How does the fraction of OH radicals captured by arsine respond to pulse strength, dilution and humidity?

I am modelling plasma abatement of arsine (AsH₃) residues in humid exhaust. A microdischarge pulse leaves an OH density R₀ in a parcel of gas with arsine density S. Afterwards each OH is either captured by arsine, with rate coefficient k_s, or lost by reacting with another OH, with rate coefficient k_r. My reference case has the assumed model values k_s = 10⁻¹² cm³/s, k_r = 10⁻¹¹ cm³/s, S = 2 × 10¹⁵ cm⁻³ and R₀ = 2 × 10¹⁴ cm⁻³.

What happens to the captured fraction of the radicals, and to the amount of arsine removed, under each of these changes, starting from the reference case every time?

1. The pulse makes twice as much OH.
2. The same total amount of OH is delivered in four separate pulses.
3. The arsine is diluted to half its density, with R₀ unchanged.
4. Dry gas dilutes both the arsine and the water to half their densities.
5. The humidity is doubled, and water promotes recombination as well as OH production.
6. Capture is ten times faster.
7. Another species competes for the OH.

Can the sign and rough size of each effect be predicted by reasoning, and what does the calculation give?

Answer

The first six changes act on the captured fraction through one number, θ = 2k_r R₀/(k_s S), the ratio of the two radical loss rates just after the pulse. The seventh adds a second ratio.

Premises

The parcel is uniform, has fixed temperature and pressure, and exchanges nothing with its surroundings during the decay. The pulse creates its radicals instantaneously, and they are used up before the next pulse. One capture consumes one OH and removes one arsine molecule, and reaction products take no further part. Recombination events occur at the rate k_r R² per volume, where R is the OH density, and each consumes two radicals. S is treated as constant; the error of this step is bounded further down. All numerical results belong to the model with your assumed values.

The captured fraction

The radical balance is

dR/dt = −k_s S R − 2k_r R².   (1)

With the capture time τ = 1/(k_s S), its solution for R(0) = R₀ is

R(t) = R₀ exp(−t/τ) / [1 + θ(1 − exp(−t/τ))].

Here τ = 0.500 ms, and after 5τ the fraction of OH left is 0.226 %. Since R ≤ R₀ exp(−t/τ), the premise of separate pulses is met when their spacing is long compared with τ.

Of the radicals that disappear while the density is R, the share going to arsine is

p = k_s S/(k_s S + 2k_r R) = 1/(1 + θx), with x = R/R₀.   (2)

This share starts at 1/(1 + θ) and rises towards 1 as the radicals thin out. The total captured density C is the integral of p over R from 0 to R₀. The utilisation η = C/R₀ is therefore the mean of p:

η = ∫₀¹ dx/(1 + θx) = ln(1 + θ)/θ.   (3)

The amount of arsine removed per volume, C, and the fraction of the arsine removed, f = C/S, follow:

C = (k_s S/(2k_r)) ln(1 + θ),   f = (k_s/(2k_r)) ln(1 + θ).   (4)

The reference case has θ = 2, η = 0.549, C = 1.10 × 10¹⁴ cm⁻³ and f = 5.49 %.

A rule for predicting responses

Define the sensitivity σ = −d ln η/d ln θ. Differentiating Eq. (3) gives

σ = 1 − θ/[(1 + θ) ln(1 + θ)].   (5)

With L = ln(1 + θ), this reads 1 − σ = (1 − exp(−L))/L, which is the mean of exp(−Ly) over 0 ≤ y ≤ 1. That mean falls steadily from 1 to 0 as L grows, so σ rises steadily from 0 to 1 as θ grows. From the definition of θ, together with C = ηR₀ and f = C/S, small changes obey

d ln η = σ (d ln k_s + d ln S − d ln k_r − d ln R₀),
d ln C = (1 − σ) d ln R₀ + σ (d ln k_s + d ln S − d ln k_r),
d ln f = (1 − σ)(d ln R₀ − d ln S) + σ (d ln k_s − d ln k_r).   (6)

Because 0 < σ < 1, these relations fix the sign of the response to any single parameter.

From here on a prime marks a value after a change, and unprimed values refer to the reference case, where σ = 0.393. If θ is multiplied by m, freezing σ gives the estimate η′/η ≈ m^(−σ). Since σ increases with θ, the curve of ln η against ln θ is concave and lies below its tangent. The estimate is thus an upper bound, whichever way θ moves. A second upper bound comes from η′ < 1: no change can improve the utilisation by more than the factor 1/η = 1.82.

The plot below shows the utilisation of Eq. (3) against θ on logarithmic axes, together with the ceiling η = 1 and the tangent at the reference case, θ = 2, where σ = 0.393. The tangent follows the curve closely near that point and lies increasingly above it on either side. Below θ = 0.436 the tangent exceeds 1, so the ceiling becomes the tighter bound.

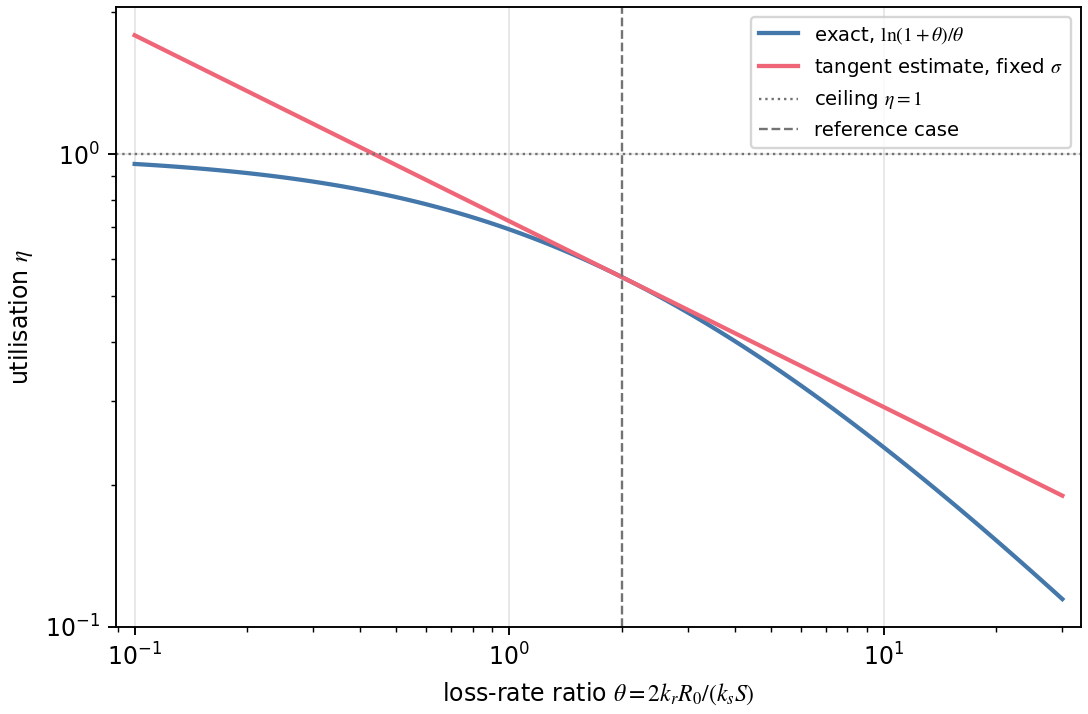

Change 1: twice as much OH per pulse

Reasoning. The decay now has an extra first stage, from 2R₀ down to R₀, and then repeats the reference decay. During the extra stage p is lower than at any point of the reference decay. So C rises but less than doubles, and η falls. With m = 2, the estimated factors are 2^(−σ) = 0.761 for η and 2^(1−σ) = 1.52 for C.

Calculation. Eq. (3) gives η′ = 0.402, a factor of 0.732, while C and f grow by the factor 1.46. The added radicals are captured with the efficiency

(C′ − C)/R₀ = (1/θ) ln[(1 + 2θ)/(1 + θ)] = 0.255.

The argument of the logarithm is below 2. However strong the pulse already is, doubling it therefore adds less than (k_s S/(2k_r)) ln 2 = 6.93 × 10¹³ cm⁻³ to the captured density.

Change 2: four pulses of R₀/4

Reasoning. The parcel receives the same number of radicals, but each decay starts at x = 1/4 on the scale of Eq. (2), so all of them are spent where p is highest. Both η and the summed C rise by a common factor. With m = 1/4, the estimate is 4^σ = 1.72.

Calculation. Each pulse has θ′ = 0.500 and η′ = 0.811, so the gain is 1.48. For n equal pulses the utilisation is Eq. (3) evaluated at θ/n, which tends to 1 as n grows. A utilisation of 0.9 requires θ/n ≤ 0.230, which means at least 9 pulses.

Change 3: half the arsine density at the same R₀

Reasoning. Capture slows down while recombination is unaffected, so η and C fall. The radicals also live longer, because one of their sinks has weakened. Each remaining arsine molecule then sees a larger time-integrated OH density, and f rises. Eq. (6) gives the estimated factors 2^(−σ) for η and C, and 2^(1−σ) for f.

Calculation. θ doubles, as in change 1, so η′ = 0.402. The captured density falls by the factor 0.732, while the fraction of arsine removed rises from 5.49 % to 8.05 %. The number of radicals spent per arsine molecule removed is 1/η, and it rises from 1.82 to 2.49. Treating the doubled gas volume takes twice as many radicals and removes 1.46 times as much arsine.

Change 4: dilution with dry gas

Assume that R₀ is proportional to the water density and that both rate coefficients stay fixed.

Reasoning. R₀ and S are both halved. Both terms on the right of Eq. (1) are products of two densities, so both shrink by the same factor and their competition is unchanged. The prediction is no change in η or f, and a halving of C.

Calculation. θ′ = θ gives η′ = 0.549 and f′ = 5.49 %, with C′ = 5.49 × 10¹³ cm⁻³. The doubled volume contains the same total number of radicals and yields the same total number of captures. The capture time doubles to 1 ms, so the pulse spacing needed for separate decays doubles too.

Change 5: twice the humidity

Assume again that R₀ is proportional to the water density. Assume now also that doubling the water multiplies k_r by g = 1.5, with S and k_s fixed.

Reasoning. Both effects raise θ, so η falls. For C they act in opposite directions. By Eq. (6), C grows under a small increase of humidity if

d ln k_r/d ln R₀ < (1 − σ)/σ = 1.54.

The corresponding ratio for this change is ln g/ln 2 = 0.585, so a gain is expected. Its estimated size is the factor 2^(1−σ) g^(−σ) = 1.30, which is an upper bound.

Calculation. θ′ = 2gθ = 6 gives η′ = 0.324, and Eq. (4) gives

C′/C = ln(1 + 2gθ)/[g ln(1 + θ)] = 1.18.

The sign of this response depends on the starting point. For g = 3/2 the ratio exceeds 1 when (1 + 3θ)² > (1 + θ)³. For positive θ this reduces to θ² − 6θ − 3 < 0, or θ < 3 + 2√3 = 6.46. With a starting R₀ above 6.46 × 10¹⁴ cm⁻³, the same doubling of humidity would remove less arsine, although it produces twice as much OH.

Change 6: ten times faster capture

Reasoning. θ falls tenfold, so η, C and f rise by a common factor. The tangent estimate 10^σ = 2.47 exceeds the ceiling 1/η = 1.82, so the ceiling is the tighter bound. Faster capture can win no more than the radicals that were recombining.

Calculation. θ′ = 0.200 gives η′ = 0.912, a gain of 1.66. The sensitivity drops to σ′ = 0.0859. Doubling the pulse from this new starting point would multiply C by 1.85, compared with 1.46 in change 1.

Change 7: a competing scavenger

Add a loss term −bR to Eq. (1), with constant b, and define β = bτ. Assume β = 1, so that the scavenger takes OH as fast as the arsine does.

Reasoning. The share going to arsine becomes p′ = 1/(1 + β + θx), so η falls. The ratio p′/p = (1 + θx)/(1 + β + θx) runs from 1/(1 + β) at x = 0 to (1 + θ)/(1 + β + θ) at x = 1. Hence η′/η lies between 0.500 and 0.750. An equally fast competitor costs less than half of the captures, because some of the radicals it takes would otherwise have recombined.

Calculation. Averaging p′ over x gives

η′ = (1/θ) ln[1 + θ/(1 + β)] = 0.347,

a factor of 0.631. The scavenger takes the fraction βη′. The share lost to recombination therefore falls from 1 − η = 0.451 to 1 − (1 + β)η′ = 0.307.

The error of holding S constant

Let the arsine be depleted according to dS/dt = −k_s S R, starting from S₀, and call the resulting utilisation η_d. For any one of the cases above, let η and f be its constant-S results, evaluated at S₀, with f < 1.

The share p increases with S, so depletion lowers it and η_d < η. Fewer molecules are then removed than predicted, so S stays above (1 − f)S₀. Putting this lower limit in the numerator of p, and S₀ in its denominator, gives

(1 − f)η < η_d < η.   (7)

The relative error is thus smaller than f, and "nearly constant S" means f ≪ 1. By Eq. (4), for a single pulse without a scavenger this is the condition 2k_r/k_s ≫ ln(1 + θ).

The depleted problem can also be solved. Define κ = 2k_r/k_s, ε = R₀/S₀, s = S/S₀ and r = R/S₀, and evaluate β at S₀. Dividing the radical balance by the arsine balance gives the linear equation

dr/ds = 1 + β/s + κr/s.

All the cases here have κ > 1, and the solution with r = ε at s = 1 is

r = [ε + 1/(κ − 1) + β/κ] s^κ − s/(κ − 1) − β/κ.

The decay ends at the value of s where r = 0, and η_d = (1 − s)/ε. For β = 0 this gives

η_d = (1 − [1 + (κ − 1)ε]^(−1/(κ − 1)))/ε,   (8)

which returns to Eq. (3) as ε → 0 at fixed θ = κε. For change 2, Eq. (8) is applied four times, each pulse starting from the arsine left by the previous one. For change 7, the zero of r is found numerically.

The responses side by side

In the row for four pulses, θ refers to one pulse, and C and f are summed over all four.

Case | θ | η | C relative to reference | f in % | η_d
Reference | 2 | 0.549 | 1 | 5.49 | 0.545
1. Double OH | 4 | 0.402 | 1.46 | 8.05 | 0.396
2. Four pulses | 0.500 | 0.811 | 1.48 | 8.11 | 0.805
3. Half the arsine | 4 | 0.402 | 0.732 | 8.05 | 0.396
4. Dry dilution | 2 | 0.549 | 0.500 | 5.49 | 0.545
5. Double humidity | 6 | 0.324 | 1.18 | 6.49 | 0.320
6. Faster capture | 0.200 | 0.912 | 1.66 | 9.12 | 0.909
7. Scavenger | 2 | 0.347 | 0.631 | 3.47 | 0.343

Depletion lowers the utilisation by at most 1.5 % of its value in these rows and reverses none of the predicted signs. Splitting the pulse and speeding up capture raise both the utilisation and the fraction of arsine removed. A stronger pulse, dilution at fixed R₀ and the assumed rise in humidity raise the fraction removed but spend more radicals per molecule. Dry dilution leaves both quantities unchanged, and the scavenger lowers both.